**What is counted.** $C$ is the concentration of unpaired oxygen atoms. The atoms diffuse independently with diffusivity $D$, do not interact beyond the capture radius $R$, and pair irreversibly at separation $R$. Pairs capture nothing further.

**Why $8\pi$ and not $4\pi$.** Seen from one atom, a partner moves with the difference of two independent displacements. Their variances add, so the relative diffusivity is $2D$. The steady partner density that vanishes at $r=R$ and tends to $C$ far away is $C(1-R/r)$. The inward flow through any sphere around the atom is

$$4\pi r^2\,(2D)\,\frac{CR}{r^2}=8\pi RDC .$$

This is the capture rate per atom.

**Where the factors for identical atoms go.** Multiplying by $C$ counts every pairing twice, once from each partner. Pairs therefore form at the rate $4\pi RDC^2$ per volume. Each pairing removes two atoms, so

$$\frac{dC}{dt}=-8\pi RD\,C^2 .$$

**The smallest model: two sites.** Take many identical cells, each with two sites of volume $v$. A site holds one free atom with probability $p$, so $C=p/v$. If both sites are filled, the atoms pair at rate $w$ and leave both sites empty. Between pairings the free atoms are reshuffled among all cells, fast enough to keep the occupations independent. Both sites are then filled with probability $p^2$, and each site obeys

$$\frac{dp}{dt}=-wp^2,\qquad p(t)=\frac{p_0}{1+wp_0t}.$$

An atom in this model is captured at rate $wp$. Equating this to $8\pi RDC$ gives $w=8\pi RD/v$.

**Comparison with the general law.** Inserting $p=Cv$ cancels the site volume:

$$C(t)=\frac{C_0}{1+8\pi RDC_0t},\qquad t_{1/2}=\frac{1}{8\pi RDC_0}.$$

The two-site model thus reproduces the general law at every $t\ge 0$, under the stated mixing.

**Numbers for a model crystal at 500 °C.** Assumed are $D=$ 4 × 10⁻¹⁸ cm²/s, $R=$ 0.5 nm and $v=$ 200 nm³. With $C_0=$ 10¹⁸ cm⁻³, the initial occupation is $p_0=$ 0.200 and the pairing rate is $w=$ 2.51 × 10⁻⁵ s⁻¹.

| Initial content (cm⁻³) | Half-life (s) |
|---|---|
| 10¹⁸ | 1.99 × 10⁵ |
| 2.00 × 10¹⁸ | 9.95 × 10⁴ |

Doubling the initial content halves the half-life. In the first row, $p$ has fallen to 0.100 at $t_{1/2}$, which corresponds to $C=$ 5.00 × 10¹⁷ cm⁻³.

**Why the next halving is slower.** Going from $C_0/2$ to $C_0/4$ takes $2t_{1/2}$, because the content at the start of that interval is half as large.

**What the reshuffling does.** Without it, only cells that start with two atoms can react. Their share decays as $p_0^2e^{-wt}$, so

$$p(t)=p_0-p_0^2\left(1-e^{-wt}\right)\;\longrightarrow\;p_0(1-p_0).$$

At the time $t_{1/2}$ of the first row this gives $p=$ 0.160, and the final value is 0.160. That exceeds $p_0/2$, so the isolated cells never reach a half-life. The second-order law therefore needs the independence of the occupations as well as the pairing step.

How does the occupation evolve with and without reshuffling? The plot shows $p(t)$ for both cases at $p_0=$ 0.200 and $w=$ 2.51 × 10⁻⁵ s⁻¹. The curves start with the same slope, but the isolated cells level off at 0.160, while the reshuffled ones pass $p_0/2$ at $t_{1/2}$ and keep falling.

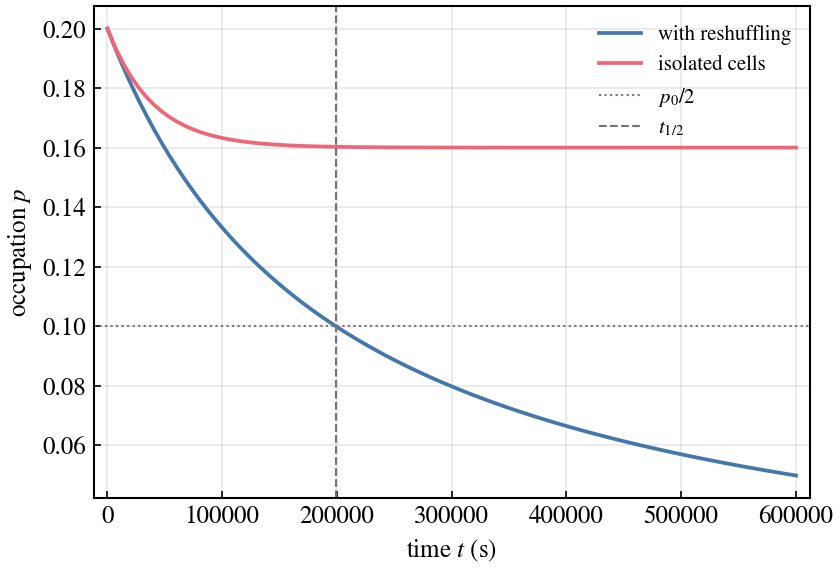

